Rayleigh hysteresis and loss from a uniform Preisach density

Conventions. I take a spatially uniform field E along a fixed axis and write P for the polarisation component along it, measured from the depoled state defined in Problem 2. The response is rate-independent and isothermal. The linear coefficient χ carries ε₀, so χ has the unit F/m. A relay is a two-state element with output +1 or −1 and thresholds A ≥ B. It jumps from −1 to +1 when E rises through A, and from +1 to −1 when E falls through B. The relays with thresholds in dA dB contribute ±μ dA dB to the polarisation. Adding the reversible part χE gives the whole of P up to a constant.

My local premise is that μ is constant on the triangle −E_R ≤ B ≤ A ≤ E_R. All fields below stay within ±E_R, apart from the depoling procedure. Outside the triangle μ may have any integrable form.

Problem 1. What does one relay dissipate?

A relay of weight p, contributing ±p to P, is driven around a field cycle between −E₀ and E₀. Which relays switch in every cycle, and how much heat does each release per unit volume?

Solution. A relay must be reached from both sides. It needs A ≤ E₀ to jump up and B ≥ −E₀ to jump down. The switching relays therefore fill the triangle

   −E₀ ≤ B ≤ A ≤ E₀.

The electrical work per volume is ∮E dP. The upward jump changes P by 2p at the field A and contributes 2p·A. The downward jump changes P by −2p at the field B and contributes −2p·B. The sum is

   w_relay = 2p(A − B) ≥ 0.

The relay ends the cycle in the state in which it began, so its stored energy is unchanged and this work leaves as heat. The reversible part contributes ∮E χ dE = 0.

Problem 2. Where does the first quadratic term come from?

I depole the model with an alternating field whose amplitude h starts above E_R and shrinks to zero in infinitesimal steps. Find the relay states at the end, then find P when the field is raised from zero to E ≤ E_R.

Solution. Consider a relay with A + B > 0 that has A ≤ E_R or B ≥ −E_R. In either case B > −E_R, because A ≤ E_R together with B > −A gives the same bound. The first downswing therefore reaches B. Since −B < A, there is a stage at which h is below A while the downswing still reaches B. From then on the relay cannot jump up, and the downswing has put it at −1. If A exceeds the starting amplitude, the first downswing already does this. Reversing all signs gives the mirror statement. The depoled state is

   A + B > 0: output −1,
   A + B < 0: output +1.

Relays with A > E_R and B < −E_R cannot be moved by the fields used later, so their contribution is a constant and drops out of P.

Now I raise the field to E. The relays that jump were at −1 and have A ≤ E. They satisfy

   0 < A ≤ E,  −A < B ≤ A.

Each contributes a change 2μ dA dB. Hence

   ΔP = 4μ ∫₀ᴱ A dA = 2μE².

I define the Rayleigh coefficient α = 2μ. The initial curve is

   P = χE + αE².

The quadratic term counts relays: the area swept in the threshold plane grows as the square of the field.

Problem 3. What are the two branches of the loop?

From the end of the initial curve, at E₀ ≤ E_R, the field falls to −E₀ and rises again to E₀. Find P on both branches, the remanence and the coercive field.

Solution. At the upper tip

   P(E₀) = (χ + αE₀)E₀.

All relays with A ≤ E₀ are now at +1. Relays with A > E₀ and B ≥ −E₀ have A + B > 0 and are still at −1. When the field falls to E, the relays that jump are those with E ≤ B ≤ A ≤ E₀. They fill a right triangle of area (E₀ − E)²/2, and each changes by −2μ. With 2μ = α,

   P_fall = (χ + αE₀)E₀ − χ(E₀ − E) − (α/2)(E₀ − E)².

I expand the square as E₀² − 2E₀E + E² and collect terms:

   P_fall = (χ + αE₀)E + (α/2)(E₀² − E²).

At E = −E₀ this gives −(χ + αE₀)E₀, so the two tips lie symmetrically about the depoled state.

At the lower tip all relays with B ≥ −E₀ are at −1. Relays with B < −E₀ and A ≤ E₀ stay at +1. On raising the field to E, the relays with −E₀ ≤ B ≤ A ≤ E jump up. Their area is (E + E₀)²/2, so

   P_rise = −(χ + αE₀)E₀ + χ(E + E₀) + (α/2)(E + E₀)²
          = (χ + αE₀)E − (α/2)(E₀² − E²).

At E = E₀ this returns to the upper tip, and the loop is closed. In one line,

   P = (χ + αE₀)E ∓ (α/2)(E₀² − E²),

with the upper sign for rising field and the lower sign for falling field.

The remanence is the falling branch at E = 0:

   P_r = αE₀²/2.

For the coercive field I set P_fall = 0 at E = −E_c and write κ = (χ + αE₀)/(αE₀). Division by αE₀² turns the condition into

   κ(E_c/E₀) = (1/2)[1 − (E_c/E₀)²].

The positive root is

   E_c = E₀[√(κ² + 1) − κ].

Problem 4. Do the loop and the relays give the same loss?

Calculate the heat per volume and cycle once from the loop area and once by adding the relay losses of Problem 1.

Solution. On a closed cycle ∮E dP = −∮P dE. The rising branch is run from −E₀ to E₀ and the falling branch from E₀ to −E₀, so

   w = ∫ (P_fall − P_rise) dE, from −E₀ to E₀.

The linear terms cancel in the difference:

   w = α ∫ (E₀² − E²) dE = α(2E₀³ − 2E₀³/3) = (4/3)αE₀³.

For the second route I add 2μ(A − B) over the switching triangle. At fixed A the integral over B from −E₀ to A is

   ∫ (A − B) dB = (A + E₀)²/2.

Integrating over A from −E₀ to E₀ gives (2E₀)³/6 = 4E₀³/3. Multiplication by 2μ = α yields

   w = (4/3)αE₀³.

The two results agree. The cube has a direct reading: the number of active relays grows as E₀², and their mean threshold separation grows as E₀.

Problem 5. What does a sinusoidal drive record?

Let E = E₀ cos θ with θ = ωt. Find the Fourier coefficients of P, and from them the complex relative permittivity ε′ − iε″ at the drive frequency.

Solution. The field falls for 0 < θ < π and rises for π < θ < 2π. With E₀² − E² = E₀² sin²θ,

   P = (χ + αE₀)E₀ cos θ + s(θ)(α/2)E₀² sin²θ,

where s = +1 in the first half cycle and s = −1 in the second.

The second term changes sign under θ → θ + π, so it has odd harmonics alone. It is also odd under θ → −θ, so it has no cosine part. Its sine coefficients for odd n are

   b_n = (αE₀²/π) ∫ sin²θ sin nθ dθ, from 0 to π.

Using sin²θ = (1 − cos 2θ)/2, the integral is 1/n − n/(n² − 4). Therefore

   b_n = −4αE₀² / [πn(n² − 4)],  n odd.

The first two coefficients are

   b₁ = 4αE₀²/(3π),  b₃ = −4αE₀²/[3π(3² − 4)].

Thus b₃/b₁ = −1/5, whatever the values of α and E₀.

The electric displacement is D = ε₀E + P. Its in-phase amplitude at the drive frequency is ε₀ε′E₀, and its lagging amplitude is ε₀ε″E₀. Comparison gives

   ε′ = 1 + (χ + αE₀)/ε₀,
   ε″ = 4αE₀/(3πε₀),
   tan δ = ε″/ε′.

The work per cycle is πε₀ε″E₀² = (4/3)αE₀³, as in Problem 4. The higher harmonics do no work, because E contains the first harmonic alone. The slope of ε″ against E₀ is 4/(3π) times the slope of ε′, which ties the loss to the amplitude dependence of the permittivity.

Problem 6. Does the law survive the average over a ceramic?

I model a ceramic as grains of random orientation. Each grain has one family of parallel walls. Wall motion changes the grain's polarisation along a unit vector m, and the field component along m drives it. Every grain feels the applied field E. In its own field component the grain obeys the branches of Problem 3, with wall coefficients χ_w and α_g. A linear background χ_b, already averaged over orientations, is added. Find χ and α of the ceramic.

Solution. Let u be the cosine of the angle between m and the applied field. The local field is uE and its amplitude is |u|E₀. The grain's contribution along the applied field is u times its polarisation along m.

For u > 0 and falling E this contribution is

   (χ_w u² + α_g u³E₀)E + (α_g/2)u³(E₀² − E²).

For u < 0 a falling applied field is a rising local field, so the hysteretic term of the grain has the opposite sign. The projection factor u is negative too. The product has the same form as before, with u³ replaced by |u|³.

For random orientation u is uniformly distributed between −1 and 1. The averages are ⟨u²⟩ = 1/3 and ⟨|u|³⟩ = 1/4. The ceramic therefore follows the same Rayleigh branches with

   χ = χ_b + χ_w/3,  α = α_g/4.

The loss averages with the same weight |u|³, so w = (4/3)αE₀³ also holds for the ceramic.

Problem 7. How much polarisation does a BaTiO₃ twin wall carry?

The mobile walls are taken as head-to-tail twin walls on the plane that contains the b axis and a diagonal of the a–c face of the tetragonal cell. Find the change of polarisation when such a wall sweeps through a volume, with spontaneous polarisation P_s along the c axis of each domain.

Solution. In the plane of the a and c axes I use components (along a, along c) and set L = √(a² + c²). The wall contains the unit vector t = (−a, c)/L. Its normal is n = (c, a)/L. The first domain has

   P₁ = P_s(0, 1) = P_s[(c/L)t + (a/L)n].

The second domain is the mirror image in the wall. Mirroring reverses the component of the polar axis along n. Of the two polarities on this axis, head-to-tail order selects the one that keeps the normal component of P continuous:

   P₂ = P_s[−(c/L)t + (a/L)n].

The difference lies in the wall plane:

   P₁ − P₂ = Δp t,  Δp = 2P_s c/√(a² + c²).

Its normal component is zero, so the wall carries no bound charge. The vector t is the m of Problem 6.

The compiled lattice constants (Wikipedia) at 300 K are a = 3.994 Å and c = 4.034 Å. The angle between P₁ and P₂ is twice arctan(c/a), which gives 90.57°, above a right angle because c > a. For the model I assume P_s = 0.25 C/m². Then Δp = 0.355 C/m².

Problem 8. What do two permittivity readings say about the BaTiO₃ ceramic?

A model BaTiO₃ ceramic at 300 K gives made-up readings ε′ = 1600 at E₀ = 50 V/mm and ε′ = 1700 at E₀ = 100 V/mm. I assume that both amplitudes lie within the range of constant μ, and that the twin walls of Problem 7 carry the entire relay response. Find χ and α, the loss, the loop at the larger amplitude, and the fraction of the volume swept by the walls.

Solution. The law for ε′ in Problem 5 is linear in E₀, so two readings fix both coefficients:

   α = ε₀(ε′₂ − ε′₁)/(E₂ − E₁),
   χ = ε₀(ε′₁ − 1) − αE₁.

They give α/ε₀ = 0.00200 m/V and χ/ε₀ = 1499. The losses follow without another parameter:

   E₀ (V/mm) | ε′ | ε″ | tan δ | w (J/m³)
   50 | 1600 | 42.4 | 0.0265 | 2.95
   100 | 1700 | 84.9 | 0.0499 | 23.6

The second amplitude is twice the first, so ε″ doubles and w grows eightfold.

At the larger amplitude the remanence of the loop is αE₀²/2 = 8.85 × 10⁻⁵ C/m². With κ = 8.49, the coercive field is 5.87 V/mm.

How does the relay response open the loop between its two tips? The plot shows P − χE for the model ceramic at E₀ = 100 V/mm, together with the initial curves for both signs of the field. The branches are furthest apart at E = 0, by twice the remanence, and the initial curves run between them to the tips; with χE removed, the zero crossings of the branches do not mark E_c.

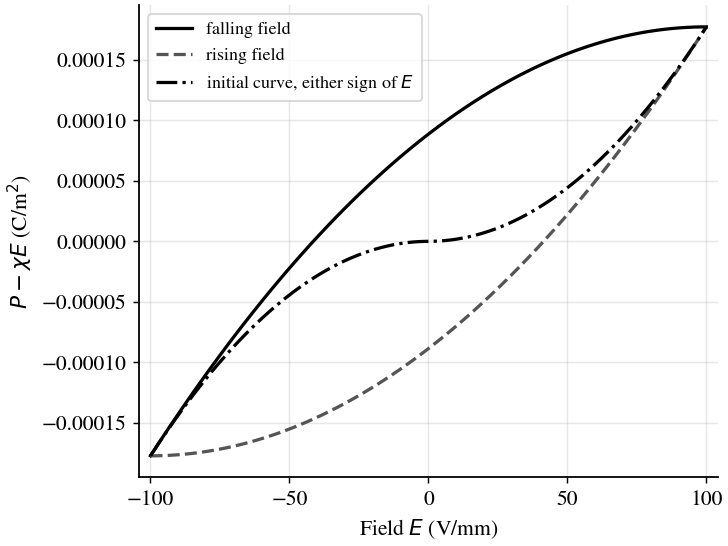

Next I convert the loop into wall motion. Problem 6 gives the grain coefficient α_g = 4α, so α_g/ε₀ = 0.00800 m/V. In one half cycle the relays of a grain change its polarisation along m by 2α_g u²E₀² in magnitude. This is the quadratic part of the tip-to-tip change in Problem 3 at the local amplitude |u|E₀. All these jumps have the same sign, so no sweeps cancel. A wall that sweeps the volume fraction f changes the polarisation by Δp f. Hence

   f(u) = 2α_g u²E₀²/Δp.

Averaging with ⟨u²⟩ = 1/3 and inserting α_g = 4α gives

   f̄ = 8αE₀²/(3Δp).

At E₀ = 100 V/mm the walls irreversibly sweep f̄ = 0.133 percent of the model ceramic in each half cycle. In a grain with m along the field the fraction is three times as large, 0.399 percent.

The walls sweep this volume twice per cycle, once forward and once back. The heat per swept volume is therefore

   w/(2f̄) = (2/3)αE₀³ · 3Δp/(8αE₀²) = ΔpE₀/4.

The Rayleigh coefficient has cancelled. For the model ceramic at the larger amplitude the result is 8880 J/m³. A larger α at fixed amplitude raises the loss because more volume is swept, while the heat released per swept volume stays fixed by the wall's polarisation change and the field amplitude.